# Ga-polar and N-polar Schottky barriers with an interfacial gap

**Target.** Two Schottky contacts on n-type GaN, alike except for crystal polarity. Metal and semiconductor are separated by a gap of thickness $d$ and permittivity $\varepsilon_i$. Interface states have density $D$ per area and energy. For negligible depletion charge,

$$\phi_{\rm Ga}-\phi_{\rm N}=\frac{2qPd}{\varepsilon_i+q^2dD}.$$

Barriers are energies, $q>0$ is the elementary charge, and $P>0$ is the magnitude of the unscreened polarisation defined in section 2. The derivation keeps the depletion charge until the last step, so that the condition for dropping it comes out as a formula.

## 1. Geometry and energies

- The axis $z$ points from metal to semiconductor: metal $z<0$, gap $0<z<d$, semiconductor $z>d$.
- All quantities depend on $z$ alone. The gap contains no charge.
- Zero bias and equilibrium: one Fermi level $E_F$ for metal, interface states and semiconductor.
- $\phi_M$: metal work function. $\chi$: electron affinity of the semiconductor.
- $\phi_B=E_C(d^+)-E_F$: barrier at the semiconductor surface, without image-force lowering.
- $\phi_M,\ \chi,\ d,\ \varepsilon_i,\ D$ and the neutrality level of the states are taken equal for both polarities.

Let $U(z)$ be the local vacuum level for an electron. At the two sides of the gap

$$U(0)=E_F+\phi_M,\qquad U(d)=E_F+\phi_B+\chi .$$

The force on an electron is $-qE$, with $E$ the field component along $z$. Hence $dU/dz=qE$. The gap is free of charge, so its field $E_i$ is uniform, and

$$\phi_B+\chi-\phi_M=qE_id. \tag{1}$$

A field pointing into the semiconductor raises the barrier.

## 2. Polarisation charge and its sign

A polarised body carries the bound surface charge $\sigma=\mathbf P_{\rm tot}\cdot\mathbf n$, with $\mathbf n$ its outward normal. With $\mathbf c$ a unit vector along the polar axis $c$, the Ga-polar surface has outward normal $\mathbf c$, the N-polar surface $-\mathbf c$.

Premise: the polarisation is antiparallel to $\mathbf c$. It points into the crystal at a Ga-polar surface and out of it at an N-polar surface. The bound charge is therefore negative on the first and positive on the second.

Fixed charge attached to the surface may compensate part of it. The remainder is taken as equal and opposite on the two surfaces:

$$\sigma_P=-P\ \text{(Ga-polar)},\qquad \sigma_P=+P\ \text{(N-polar)}. \tag{2}$$

This remainder defines the unscreened polarisation $P$. The charge in the interface states is not subtracted here. It depends on the barrier and enters separately, which avoids counting its screening twice.

The field-induced polarisation of the semiconductor is contained in its permittivity $\varepsilon_s$ and is not part of $P$.

## 3. Charge in the interface states

The states lie at the semiconductor surface, $z=d$. They are neutral when filled up to the level $E_0$ and empty above it. Put

$$\phi_C=E_C(d^+)-E_0 .$$

With Fermi occupation $f$ and the unit step $\theta$, their charge per area is

$$\sigma_{it}=-q\int_{-\infty}^{\infty}D\,[f(E-E_F)-\theta(E_0-E)]\,dE .$$

Take $D$ constant throughout this integral. Add and subtract $\theta(E_F-E)$:

$$\int[f(E-E_F)-\theta(E_F-E)]\,dE+\int[\theta(E_F-E)-\theta(E_0-E)]\,dE .$$

*First integral.* Let $u=(E-E_F)/k_BT$. For $u>0$ the integrand is $1/(e^u+1)$. At $-u$ it is

$$\frac{1}{e^{-u}+1}-1=-\frac{1}{e^u+1}.$$

It is odd and decays exponentially, so the integral vanishes.

*Second integral.* It equals $E_F-E_0$, with the correct sign for either order of the two levels.

Since $E_F-E_0=\phi_C-\phi_B$,

$$\sigma_{it}=qD(\phi_B-\phi_C). \tag{3}$$

The temperature has dropped out. A higher barrier places the Fermi level lower at the surface, empties states and makes their charge more positive. The states thus oppose the change of barrier that the polarisation charge produces.

## 4. Charge in the depletion layer

Let the semiconductor have a uniform donor density $N_D$. Use the depletion approximation with $s=z-d$: donors are ionised and mobile charge is absent for $0<s<W$, while the crystal is neutral and field-free for $s>W$.

Gauss's law gives $dE/ds=qN_D/\varepsilon_s$. With $E(W)=0$,

$$E(s)=-\frac{qN_D}{\varepsilon_s}(W-s).$$

The conduction band falls from the surface to the bulk by

$$-\int_0^W qE\,ds=\frac{q^2N_D}{\varepsilon_s}\int_0^W(W-s)\,ds=\frac{q^2N_DW^2}{2\varepsilon_s}.$$

Let $\xi=E_C-E_F$ in the neutral bulk. The same fall is $\phi_B-\xi$, so

$$W=\sqrt{\frac{2\varepsilon_s(\phi_B-\xi)}{q^2N_D}},\qquad Q=qN_DW. \tag{4}$$

Here $Q\ge0$ is the depletion charge per area, and $\phi_B\ge\xi$ is required.

## 5. Charge balance and the single barrier

Apply Gauss's law to a box from the gap to the neutral bulk. The field is $E_i$ at the gap side and zero at the bulk side:

$$-\varepsilon_iE_i=\sigma_P+\sigma_{it}+Q. \tag{5}$$

The metal surface carries the opposite of this total. Insert (3) and (5) into (1), multiply by $\varepsilon_i$ and collect the terms on one side:

$$G(\phi_B)\equiv\varepsilon_i(\phi_B-\phi_M+\chi)+qd\,[\sigma_P+qD(\phi_B-\phi_C)+Q(\phi_B)]=0. \tag{6}$$

**Without depletion charge.** Equation (6) is linear. Define

$$S=\frac{\varepsilon_i}{\varepsilon_i+q^2dD}.$$

Then $q^2dD/(\varepsilon_i+q^2dD)=1-S$, and the solution is

$$\phi_B^{(0)}=S(\phi_M-\chi)+(1-S)\phi_C-S\,\frac{qd\,\sigma_P}{\varepsilon_i}. \tag{7}$$

The first two terms interpolate between the barrier without states and the barrier pinned at the neutrality level. The third is the polarisation shift. It is positive for the negative charge of the Ga-polar surface. The factor $S$ reduces the work-function term and the polarisation shift alike.

**With depletion charge.** For $\phi_B\ge\xi$ each $\phi_B$-dependent term of $G$ increases. Therefore $G$ has at most one zero. At the lower end $Q=0$, and (6) with (7) gives

$$G(\xi)=(\varepsilon_i+q^2dD)(\xi-\phi_B^{(0)}).$$

For large $\phi_B$, $G$ is positive. A depleted contact with $\phi_B>\xi$ thus exists precisely when $\phi_B^{(0)}>\xi$, and its barrier is unique. This condition is assumed for both polarities below.

## 6. The difference

Write (6) for each polarity with the charges (2), and subtract. The terms $\phi_M$, $\chi$ and $\phi_C$ cancel. With $\delta=\phi_{\rm Ga}-\phi_{\rm N}$,

$$(\varepsilon_i+q^2dD)\,\delta+qd\,(Q_{\rm Ga}-Q_{\rm N})=2qPd. \tag{8}$$

The factor 2 comes from the two opposite charges, $\sigma_P({\rm N})-\sigma_P({\rm Ga})=2P$.

Now express the depletion difference through $\delta$. From (4),

$$W_{\rm Ga}^2-W_{\rm N}^2=\frac{2\varepsilon_s\delta}{q^2N_D}.$$

Factor the left side and divide by $W_{\rm Ga}+W_{\rm N}>0$. Multiplication by $qN_D$ then gives

$$Q_{\rm Ga}-Q_{\rm N}=\frac{2\varepsilon_s\,\delta}{q\,(W_{\rm Ga}+W_{\rm N})}.$$

Insert this into (8):

$$\delta=\frac{2qPd}{\varepsilon_i+q^2dD+\dfrac{2\varepsilon_sd}{W_{\rm Ga}+W_{\rm N}}}. \tag{9}$$

Every term is positive, so the Ga-polar barrier is the higher one. The widths depend on the barriers, so (9) is an identity obeyed by the solutions of (6), not yet an explicit formula.

Dropping the depletion term gives the explicit result:

$$\boxed{\ \delta_0=\frac{2qPd}{\varepsilon_i+q^2dD}\ } \tag{10}$$

The ratio of (10) to (9) supplies the condition:

$$\frac{\delta_0}{\delta}-1=\eta,\qquad \eta=\frac{2\varepsilon_sd}{(W_{\rm Ga}+W_{\rm N})(\varepsilon_i+q^2dD)}. \tag{11}$$

"Negligible depletion charge" means $\eta\ll1$ for the barrier difference. Since $\eta>0$, formula (10) overestimates the difference of the full model by the fraction $\eta$.

## 7. Reading the result

**Capacitances.** Divide numerator and denominator of (10) by $d$:

$$\frac{\delta_0}{q}=\frac{2P}{\varepsilon_i/d+q^2D}.$$

The charge difference $2P$ is shared by two capacitances per area in parallel, the gap with $\varepsilon_i/d$ and the states with $q^2D$. By (3), the states take up

$$\sigma_{it}({\rm Ga})-\sigma_{it}({\rm N})=qD\delta_0=(1-S)\,2P .$$

The metal surface takes up the remaining $S\,2P$.

**Limits.**

| Limit | Difference | Cause |
|---|---|---|
| $D\to0$ | $2qPd/\varepsilon_i$ | the metal carries all compensating charge |
| $D\to\infty$ | $0$ | the states pin both barriers at $\phi_C$ |
| $d\to0$ | $0$ | the gap sustains no potential step |
| $d\to\infty$ | $2P/(qD)$ | the states carry all compensating charge |

The derivative

$$\frac{\partial\delta_0}{\partial d}=\frac{2qP\varepsilon_i}{(\varepsilon_i+q^2dD)^2}$$

is positive. The difference grows with the gap and approaches the last entry of the table from below. These limits refer to (10), with the depletion charge already dropped.

The plot below shows $\delta_0$ from (10) against $D$ for three gap thicknesses, with an assumed relative gap permittivity of 1 and an assumed unscreened polarisation of 0.01 C/m². At low $D$ each curve levels off at a value proportional to $d$. At high $D$ the curves merge and fall towards zero, so the gap thickness no longer matters.

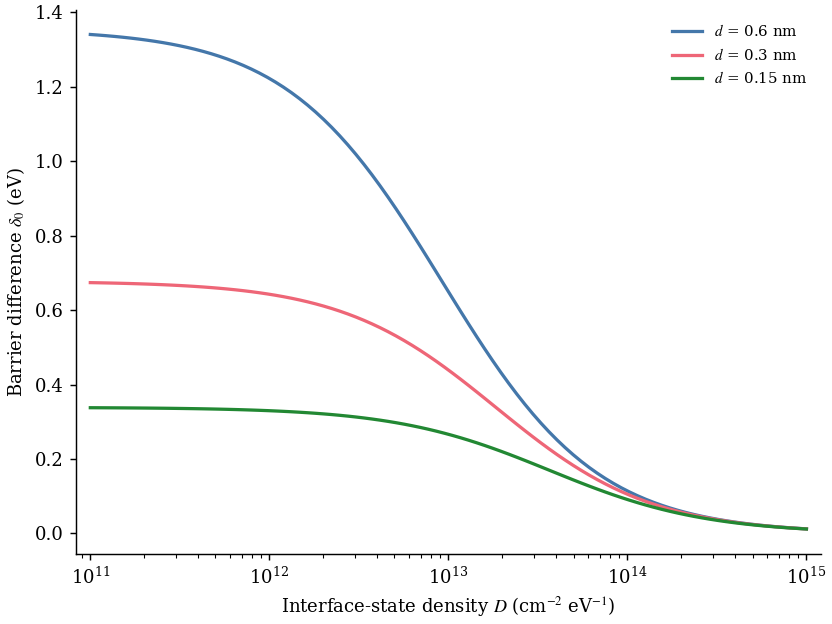

**Unequal surface charges.** If the fixed charges are $\sigma_{\rm Ga}$ and $\sigma_{\rm N}$ instead of $\mp P$, the same subtraction replaces $2P$ by $\sigma_{\rm N}-\sigma_{\rm Ga}$. Fixed charge common to both surfaces cancels from (10), although it shifts each barrier.

**Unequal levels.** Suppose $\phi_M-\chi$ and $\phi_C$ differ between the polarities by $\Delta A$ and $\Delta\phi_C$, each taken as Ga-polar minus N-polar. Equation (7) then adds $S\,\Delta A+(1-S)\Delta\phi_C$ to $\delta_0$. 

**Units.** In (10), $D$ counts states per area and per joule. A density quoted per electronvolt is converted with $1\ \mathrm{eV}=q\times1\ \mathrm V$. The product $q^2D$ then has the unit F/m².

## 8. Numerical illustration: Ni on bulk GaN

**Inputs.** The gap is 0.3 nm thick and $D$ is 10¹³ cm⁻² eV⁻¹. Assumed model parameters are a relative gap permittivity of 1 and an unscreened polarisation of 0.01 C/m².

**Capacitances.** The gap has $\varepsilon_i/d=$ 0.0295 F/m², the states $q^2D=$ 0.0160 F/m². Hence $S=$ 0.648.

**Difference.** Equation (10) gives

$\phi_{\rm Ga}-\phi_{\rm N}=$ **0.439 eV**.

Without interface states the same charge and gap would give 0.678 eV. Of the charge difference $2P=$ 0.0200 C/m², the states take up 0.00704 C/m² and the metal surface 0.0130 C/m².

**Check of the neglected depletion charge.** This needs the separate barriers. Compiled values are the work function of polycrystalline Ni, 5.02 eV (Richard Tran 2019), and the static dielectric constant of GaN along $c$, 10.4 (Ioffe Institute). Further assumed parameters are $\chi=$ 4.1 eV, $\phi_C=$ 1.0 eV, $N_D=$ 10¹⁶ cm⁻³ and $\xi=$ 0.15 eV.

| Quantity | Ga-polar | N-polar |
|---|---|---|
| Barrier from (7), eV | 1.17 | 0.729 |
| Barrier from (6), eV | 1.16 | 0.720 |
| Depletion width, nm | 340 | 256 |

Both barriers from (7) exceed $\xi$, as section 5 requires. The full difference is 0.436 eV, and (11) gives $\eta=$ 0.679 %. Dropping the depletion charge therefore changes the difference by less than 1 % in this model. The barriers and their difference are results of the model with its assumed parameters, not measured properties of Ni/GaN contacts.